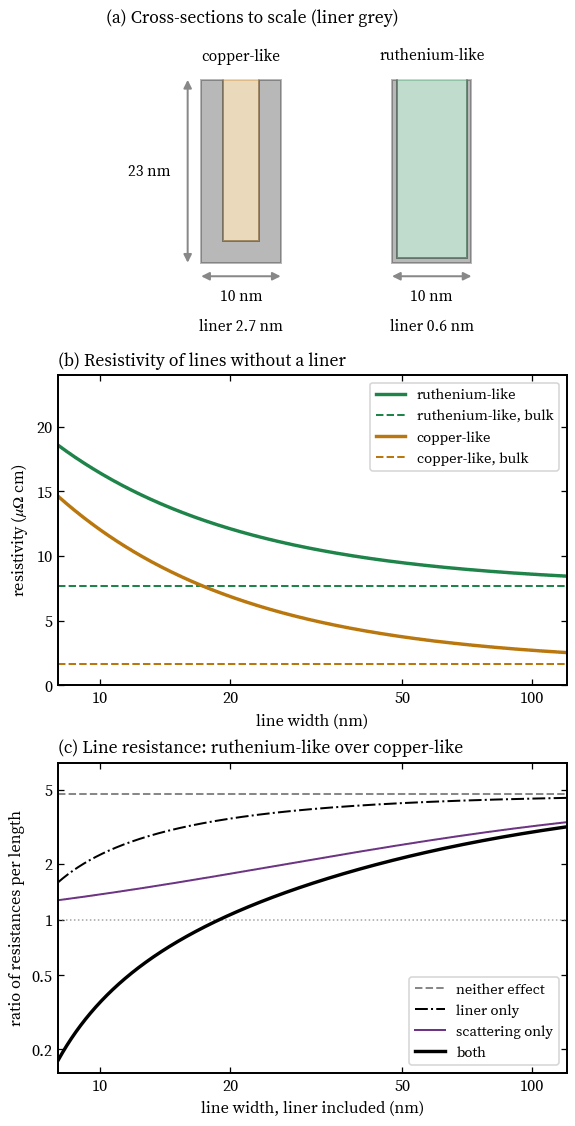

To find the width at which to switch from copper to ruthenium, use the thick black curve in (c). The other parts tell you why it falls so steeply, and how far to trust it. This is a model calculation with metal values close to those of copper and ruthenium, and liners that carry no current.

**Panel (a) gives the area.** In a 10 nm line, the copper-like core measures 4.6 × 20.3 nm and the ruthenium-like core 8.8 × 22.4 nm. That is about 93 against 197 nm², so ruthenium gets 2.1 times the metal.

**Panel (b) gives the resistivity.** At 10 nm, measure the height of each solid curve above its own dashed line. I get roughly 10 µΩ cm for copper and 9 for ruthenium. Scattering at surfaces and grain boundaries adds similar amounts to both, so copper's large bulk advantage shrinks as a ratio.

**Panel (c) combines them.** Neither the dash-dotted nor the purple curve reaches 1, so over these widths neither effect alone makes ruthenium the better conductor. Now test whether the two simply multiply. At 10 nm, liner only gives about 2.2, scattering only about 1.4, and neither 4.7:

$$4.7\times\frac{2.2}{4.7}\times\frac{1.4}{4.7}\approx 0.7$$

Compare that with the thick curve at 10 nm. The shortfall is the liner acting twice: it takes away area, and it also squeezes the remaining metal so that electrons scatter more. To get copper's resistivity in this line from (b), you'd have to enter at 4.6 nm, beyond the left edge of the plot.

**Your decision:** follow the thick curve to the dotted line and read the width below. For narrower lines, choose ruthenium if line resistance is your criterion. Treat that width as a guide, though: it is well under copper's 39 nm mean free path, where the surface-scattering formula used here is only approximate. If your process allows a thinner copper liner, redo the curve before deciding.

Time and hardware: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
